# Reading the ion temperature from the edge of an electronegative core

In the diffusion model of a strongly electronegative plasma the ion density is a parabola, and the core ends where the ion drift reaches the ion sound speed. The density left at that point, together with the flux that crosses it, therefore fixes the sound speed. This guide derives the cutoff, infers the ion temperature and diffusion coefficient of a model SF₆ discharge from a set of readings, and follows the errors of the readings into the results. At each **Predict**, write down an answer before reading on.

## 1. The model

The plasma is a steady slab, symmetric about $x=0$, and we work at $x\ge 0$. A prime means $\mathrm d/\mathrm dx$. The ion temperature is in volts, so that $eT_i$ is an energy, with $e$ the elementary charge. The premises are these.

1. There is one species of positive ion, of mass $M$, and one of negative ion. Both are singly charged and have the uniform temperature $T_i$.
2. The electron density $n_e$ is uniform, and the electronegativity $\alpha=n_-/n_e$ satisfies $\alpha\gg1$ throughout the core. Quasineutrality is used in that limit, $n_+=n_-=n$.
3. The negative ions are in Boltzmann equilibrium with the electric field, so $E=-T_i\,n'/n$.
4. Positive ions are created at rest, at a uniform rate $S$ per unit volume, and are not lost inside the core. With $u$ their drift speed, their flux is $\Gamma=nu=Sx$.
5. Positive ions lose momentum to the gas at a constant frequency $\nu$.

The momentum balance of the positive ions is then

$$M(nu^2)'=enE-eT_i\,n'-M\nu nu .$$

> **Predict.** Does the electric force help or oppose the pressure force on the positive ions, and how do the two compare in size?

By premise 3, $enE=-eT_i\,n'$, which equals the pressure force. The field passes the pressure gradient of the negative ions on to the positive ions and so doubles the push. Dividing by $M$ gives

$$(nu^2)'+c_i^2\,n'=-\nu nu,\qquad c_i=\sqrt{\frac{2eT_i}{M}} . \tag{1}$$

To see the role of the ion sound speed $c_i$, write $nu^2=\Gamma^2/n$, whose derivative is $2uS-u^2n'$. Equation (1) becomes

$$(c_i^2-u^2)\,n'=-u\,(\nu n+2S). \tag{2}$$

The right side is negative for $x>0$, while the bracket on the left vanishes at $u=c_i$. A flow that starts from rest at the centre therefore cannot pass through $c_i$ with a finite density slope. The *truncated parabola* builds this limit into diffusion theory through two further premises.

6. Inside the core the inertial term $(nu^2)'$ is dropped.
7. The core ends at the point $x_c$ where the drift speed of the resulting profile reaches $c_i$.

## 2. Where the parabola is cut off

Without the inertial term, equation (1) is a diffusion law,

$$\Gamma=-2D_+\,n',\qquad D_+=\frac{eT_i}{M\nu}=\frac{c_i^2}{2\nu}. \tag{3}$$

Setting $\Gamma=Sx$ and integrating from the central density $n_0$ gives

$$n=n_0\left(1-\frac{x^2}{l^2}\right),\qquad l^2=\frac{4D_+n_0}{S}. \tag{4}$$

Because $n_e$ is uniform, the electronegativity has the same shape, $\alpha=\alpha_0(1-x^2/l^2)$ with $\alpha_0=n_0/n_e$.

> **Predict.** Follow the parabola towards $x=l$. What happens to the drift speed? Can the core extend that far?

The flux keeps growing while the density falls to zero, so $u=\Gamma/n$ grows without bound and must reach $c_i$ first. With $\xi=x/l$, equations (3) and (4) give

$$\frac{u}{c_i}=\frac{2\delta\,\xi}{1-\xi^2},\qquad \delta=\frac{2D_+}{c_i\,l}.$$

This ratio rises steadily from zero to infinity on $0\le\xi<1$, so it equals 1 at a single point. That point obeys $1-\xi_c^2=2\delta\xi_c$, and the positive root is

$$\boxed{\;\xi_c=\frac{x_c}{l}=\sqrt{1+\delta^2}-\delta\;} \tag{5}$$

For every $\delta>0$ the root lies between 0 and 1, and it falls as $\delta$ grows. It behaves as $1-\delta$ for small $\delta$ and as $1/(2\delta)$ for large $\delta$. The density and electronegativity at the cutoff are

$$n_c=2\delta\xi_c\,n_0,\qquad \alpha_c=2\delta\xi_c\,\alpha_0 .$$

Diffusion theory thus ends before $\alpha$ reaches zero. The half-width of the core is $x_c$, and $l$ is the larger distance at which the continued parabola would vanish. The condition $\alpha\gg1$ of premise 2 holds up to the edge provided $\alpha_c\gg1$.

## 3. The readings

The following values are made for the exercise and rounded as data are. The gas is SF₆ at 10 mTorr and 300 K, and the positive ion is taken to be SF₅⁺, of mass 127 amu. The electron density is 10¹⁴ m⁻³. The negative-ion density is read at five positions.

| $j$ | $x_j$ (cm) | $n_j$ (m⁻³) |
|---|---|---|
| 1 | 0.0 | 1.01 × 10¹⁶ |
| 2 | 0.4 | 9.6 × 10¹⁵ |
| 3 | 0.8 | 8.9 × 10¹⁵ |
| 4 | 1.2 | 7.2 × 10¹⁵ |
| 5 | 1.6 | 5.2 × 10¹⁵ |

Each density has the standard deviation $\sigma_n$ = 10¹⁴ m⁻³. Two more readings describe the edge:

- The core half-width is $x_c$ = 2.00 cm, with standard deviation 0.03 cm.
- The positive-ion flux through the edge is $\Gamma_c$ = 7.2 × 10¹⁷ m⁻² s⁻¹, with standard deviation 3 × 10¹⁶ m⁻² s⁻¹.

The errors of these seven readings are independent and have zero mean. The positions $x_j$, the ion mass and the gas conditions are treated as free of error. The task is to find $l$, $\delta$, $D_+$, $T_i$ and $\nu$, each with its uncertainty.

> **Predict.** Suppose the flux reading were lost. Which of the five quantities could you still find?

You could find $l$ and $\delta$. The profile gives $l$, the edge position then gives $\xi_c$, and equation (5) gives $\delta$. Multiplying $c_i$, $D_+$ and $S$ by a common factor leaves $n_0$, $l$, $\delta$ and $x_c$ unchanged, so densities and lengths cannot fix that factor. The flux fixes it, through $S=\Gamma_c/x_c$.

## 4. The inversion

### Fitting the profile

Equation (4) is a straight line in the variable $q=x^2$. Write it as

$$n=\bar n-B\,(q-\bar q),\qquad B=\frac{n_0}{l^2},$$

where $\bar q$ is the mean of the five values $q_j=x_j^2$. The errors of the densities are equal, so we minimise the unweighted sum of squared residuals. Setting its derivatives with respect to $\bar n$ and $B$ to zero gives

$$\bar n=\frac15\sum_j n_j,\qquad B=-\frac1Q\sum_j(q_j-\bar q)\,n_j,\qquad Q=\sum_j(q_j-\bar q)^2 . \tag{6}$$

The positions give $\bar q$ = 0.960 cm² and $Q$ = 4.45 cm⁴. The densities give $\bar n$ = 8.20 × 10¹⁵ m⁻³ and $B$ = 1.90 × 10¹⁹ m⁻⁵. The sum of squared residuals divided by $\sigma_n^2$ is $\chi^2$ = 3.8. Its expectation value for five readings and two fitted parameters is 3.

From the line we obtain $n_0=\bar n+B\bar q$ = 1.00 × 10¹⁶ m⁻³ and $l=\sqrt{n_0/B}$ = 2.30 cm. The edge therefore lies at $\xi_c$ = 0.870. Solving equation (5) for $\delta$ gives

$$\delta=\frac{1-\xi_c^2}{2\xi_c},$$

which is 0.140. Continuing the fitted line to the edge gives the edge density,

$$n_c=\bar n-B\,(x_c^2-\bar q), \tag{7}$$

which is 2.43 × 10¹⁵ m⁻³. The electronegativity falls from $\alpha_0$ = 100 to $\alpha_c$ = 24. The ions outnumber the electrons more than twentyfold throughout the core, in keeping with premise 2.

### Using the flux

> **Predict.** The flux at the edge can be written in two ways, once with the slope of the profile and once with its height. Which parameter does each way deliver?

The slope at the edge is $-2Bx_c$, so the diffusion law (3) reads $\Gamma_c=4D_+Bx_c$ and delivers $D_+$. The height enters through premise 7, $\Gamma_c=n_cc_i$, which delivers $c_i$. The definitions of $c_i$ and $D_+$ then give the temperature and the collision frequency:

$$D_+=\frac{\Gamma_c}{4Bx_c},\qquad c_i=\frac{\Gamma_c}{n_c},\qquad T_i=\frac{M\Gamma_c^2}{2e\,n_c^2},\qquad \nu=\frac{2\Gamma_cBx_c}{n_c^2}. \tag{8}$$

The values are $D_+$ = 0.475 m²/s, $c_i$ = 296 m/s, $T_i$ = 0.0576 V and $\nu$ = 9.22 × 10⁴ s⁻¹. At pressure $p$ and gas temperature $T_g$ (in kelvin) the ideal gas law gives the density $n_g=p/(k_BT_g)$ = 3.22 × 10²⁰ m⁻³. The model's rate coefficient for momentum loss is then $\nu/n_g$ = 2.9 × 10⁻¹⁶ m³/s.

> **Predict.** A reader ignores the cutoff and draws a parabola from the same $n_0$ down to zero at $x_c$. What becomes of $D_+$ and $T_i$?

That reader uses $n_0/x_c^2$ in place of $B=n_0\xi_c^2/x_c^2$. The slope is too steep, and $D_+$ comes out multiplied by $\xi_c^2$ = 0.757. The edge density is zero, so equation (8) yields no finite temperature. The information on $T_i$ lies in the density that remains at the cutoff.

## 5. How the errors carry through

### Four uncorrelated inputs

By equation (6), $\bar n$ and $B$ are linear in the readings $n_j$. Their variances and covariance are therefore

$$\sigma_{\bar n}^2=\frac{\sigma_n^2}{5},\qquad \sigma_B^2=\frac{\sigma_n^2}{Q},\qquad \operatorname{cov}(\bar n,B)=-\frac{\sigma_n^2}{5Q}\sum_j(q_j-\bar q)=0 .$$

Centring the line on $\bar q$ has removed the correlation. The four quantities $p_k=(\bar n,B,x_c,\Gamma_c)$ thus have uncorrelated errors. Their relative standard deviations $r_k$ are, in that order, 0.55 %, 2.5 %, 1.5 % and 4.2 %.

We work to first order in the errors. Any result $f$ then changes by

$$\frac{\mathrm df}{f}=\sum_k s_k\,\frac{\mathrm dp_k}{p_k},\qquad s_k=\frac{\partial\ln f}{\partial\ln p_k}.$$

When this is squared and averaged, the cross terms vanish and leave

$$\left(\frac{\sigma_f}{f}\right)^2=\sum_k s_k^2\,r_k^2 . \tag{9}$$

> **Predict.** The flux has the largest relative error of the four, and $T_i$ depends on its square. Does it make the largest contribution to the error of $T_i$?

### The edge density amplifies errors

The answer depends on $n_c$, which equation (7) gives as a difference. Its differential is

$$\mathrm dn_c=\mathrm d\bar n-(x_c^2-\bar q)\,\mathrm dB-2Bx_c\,\mathrm dx_c .$$

Divide by $n_c$ and use $B(x_c^2-\bar q)=\bar n-n_c$:

$$\frac{\mathrm dn_c}{n_c}=a\,\frac{\mathrm d\bar n}{\bar n}-(a-1)\,\frac{\mathrm dB}{B}-g\,\frac{\mathrm dx_c}{x_c},$$

$$a=\frac{\bar n}{n_c},\qquad g=\frac{2Bx_c^2}{n_c}=\frac{2\xi_c^2}{1-\xi_c^2}=\frac{\xi_c}{\delta}. \tag{10}$$

The last step uses the cutoff condition $1-\xi_c^2=2\delta\xi_c$. Here $a$ = 3.37 and $g$ = 6.23. As $\delta$ tends to zero, $g$ grows as $1/\delta$: the closer the cutoff lies to the zero of the parabola, the more strongly an error in its position affects $n_c$.

For the length $l$, differentiating $l^2=\bar q+\bar n/B$ gives

$$\frac{\mathrm dl}{l}=h\left(\frac{\mathrm d\bar n}{\bar n}-\frac{\mathrm dB}{B}\right),\qquad h=\frac{\bar n}{2n_0},$$

with $h$ = 0.409. The results in equation (8), and $\delta=2D_+/(c_il)$, are products of powers, so their sensitivities $s_k$ follow by addition.

| Result | $\bar n$ | $B$ | $x_c$ | $\Gamma_c$ |
|---|---|---|---|---|
| $l$ | $h$ | $-h$ | $0$ | $0$ |
| $\delta$ | $a-h$ | $h-a$ | $-(g+1)$ | $0$ |
| $D_+$ | $0$ | $-1$ | $-1$ | $1$ |
| $T_i$ | $-2a$ | $2(a-1)$ | $2g$ | $2$ |
| $\nu$ | $-2a$ | $2a-1$ | $2g+1$ | $1$ |

The contributions $|s_k|r_k$ to the relative error of $T_i$ are 3.7 % from $\bar n$, 11.8 % from $B$, 18.7 % from $x_c$ and 8.3 % from $\Gamma_c$. The edge position contributes most, and the flux ranks third. Adding the squares as in equation (9) gives the following results.

| Result | Value | Standard deviation | Relative |
|---|---|---|---|
| $l$ (cm) | 2.30 | 0.02 | 1.0 % |
| $\delta$ | 0.14 | 0.02 | 13 % |
| $D_+$ (m²/s) | 0.47 | 0.02 | 5.1 % |
| $T_i$ (V) | 0.058 | 0.014 | 24 % |
| $\nu$ (s⁻¹) | 9.2 × 10⁴ | 2.3 × 10⁴ | 25 % |

The errors of $l$ and $x_c$ are independent, so the gap $l-x_c$ = 0.30 cm has the standard deviation 0.04 cm. The gap exceeds seven standard deviations, so the readings resolve the truncation.

To check the first-order treatment for the largest contribution, move $x_c$ by one standard deviation and evaluate equations (7) and (8) again. An outward shift raises $T_i$ by 21.9 %, and an inward shift lowers it by 16.3 %. The first-order value of 18.7 % lies between the two.

> **Predict.** The coefficient $D_+$ is proportional to $T_i/\nu$. How can its relative error be less than a quarter of that of either?

The errors of $T_i$ and $\nu$ move together, because both results contain $n_c^{-2}$. Their correlation coefficient is $\sum_k s_k^{(T)}s_k^{(\nu)}r_k^2$ divided by the product of their relative standard deviations, and it equals 0.98. In the ratio $T_i/\nu$ the edge density cancels, and the amplifying factors $a$ and $g$ go with it.

> **Predict.** Suppose a calibration error makes all five densities too high by the same small fraction $\varepsilon$. Which results change?

Both $\bar n$ and $B$ rise by the fraction $\varepsilon$, so we add the first two columns of the sensitivity table. The quantities $l$ and $\delta$ are unchanged, $D_+$ and $\nu$ fall by the fraction $\varepsilon$, and $T_i$ falls by $2\varepsilon$. A rescaled parabola is still a parabola, so the shape of the profile cannot reveal this error.

## 6. The parameters behind the readings

The readings were made from a truncated parabola with half-width 2.00 cm and the assumed values $n_0$ = 10¹⁶ m⁻³, $T_i$ = 0.05 V and $\nu$ = 8 × 10⁴ s⁻¹. Since $\delta=c_i/(\nu l)$ by equation (3), the cutoff condition can be written

$$l^2=x_c^2+\frac{2c_ix_c}{\nu}.$$

The assumed values give $l$ = 2.32 cm, $D_+$ = 0.475 m²/s and $\Gamma_c$ = 7.06 × 10¹⁷ m⁻² s⁻¹. The densities and the flux were then shifted and rounded, each by less than one and a half standard deviations in all. The inferred $l$, $D_+$, $T_i$ and $\nu$ each lie within one standard deviation of the values behind the readings. They are parameters of the model discharge.

## 7. How much depends on dropping inertia

Equation (9) carries the errors of the readings through a fixed model. The effect of premise 6 can be found separately, because equation (1) can be integrated with the inertial term kept.

> **Predict.** With inertia kept and the same $l$ and $\delta$, does the flow reach $c_i$ nearer to the centre or farther out?

Insert $nu=Sx$ on the right of equation (1), integrate from the centre and divide by $c_i^2$. With $l$ defined as in equation (4), the result is

$$n+\frac{\Gamma^2}{c_i^2\,n}=n_0\left(1-\frac{x^2}{l^2}\right). \tag{11}$$

The parabola now describes $n(1+u^2/c_i^2)$. At $u=c_i$ the left side equals $2\Gamma/c_i=4\delta\xi n_0$, so the sonic point lies at

$$\xi=\sqrt{1+4\delta^2}-2\delta .$$

This is equation (5) with $\delta$ doubled, so the point lies nearer to the centre.

To invert the same readings with equation (11), call the new sound speed $\tilde c=\rho\,\Gamma_c/n_c$, where $n_c$ keeps its value from equation (7). The quantities

$$y_j=n_j+\frac{\Gamma_c^2\,q_j}{\tilde c^{\,2}x_c^2\,n_j}$$

take the place of the $n_j$ in the unweighted fit (6). The value of the fitted line at the edge is $\sum_jw_jy_j$, with

$$w_j=\frac15+\frac{(x_c^2-\bar q)(q_j-\bar q)}{Q},$$

and it must equal $2\Gamma_c/\tilde c$. Since $\sum_jw_jn_j=n_c$, this condition reduces to

$$\rho^2-2\rho+\kappa=0,\qquad \kappa=\frac{n_c}{x_c^2}\sum_j\frac{w_jq_j}{n_j}.$$

The readings give $\kappa$ = 0.447. The smaller root would make the drift at $x_5$ exceed $\tilde c$, so we take $\rho=1+\sqrt{1-\kappa}$ = 1.74. The temperature is multiplied by $\rho^2$ and becomes 0.18 V. The slope $\tilde B$ of the new line gives $D_+=\Gamma_c/(4\tilde Bx_c)$ = 0.50 m²/s.

The densities of this second model are the larger roots of the quadratic (11), which are those with $u<c_i$. Compared with the readings they give $\chi^2$ = 4.3, against 3.8 for the truncated parabola. The difference is less than 1, so the five densities do not decide between the two models.

The two fitted density profiles almost coincide as far as the last reading, at 1.6 cm, and separate only between there and the edge. Both are drawn up to $x_c$ = 2.00 cm and carry the same flux $\Gamma_c$, but the parabola ends at $n_c$ = 2.43 × 10¹⁵ m⁻³, while the profile with inertia steepens and drops to $n_c/\rho$ = 1.40 × 10¹⁵ m⁻³. The sound speed is the flux divided by this edge density, so the temperature is decided where no density was read.

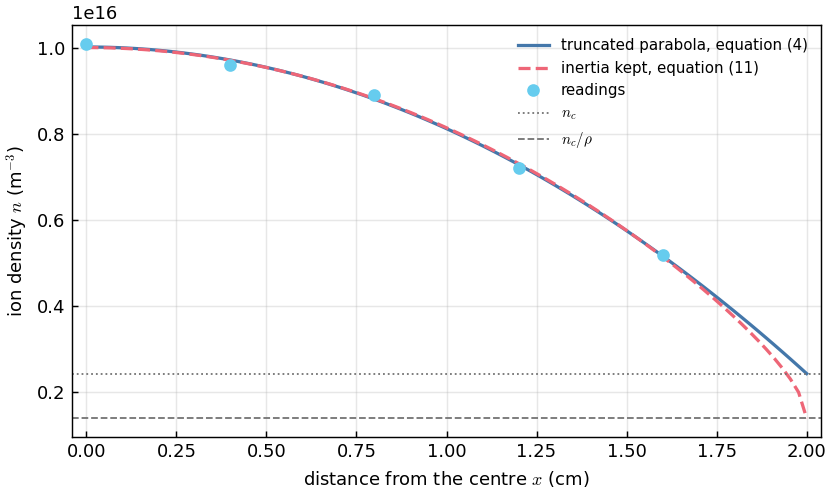

Keeping inertia moves $D_+$ by less than one and a half of its standard deviations, and it moves $T_i$ by more than five of its own. The diffusion coefficient comes from the slope of the fitted line, $B$ or $\tilde B$, and these differ by 5 %. The temperature comes from the density at the sonic point, so the value 0.058 ± 0.014 V is conditional on premises 6 and 7 as well as on the readings.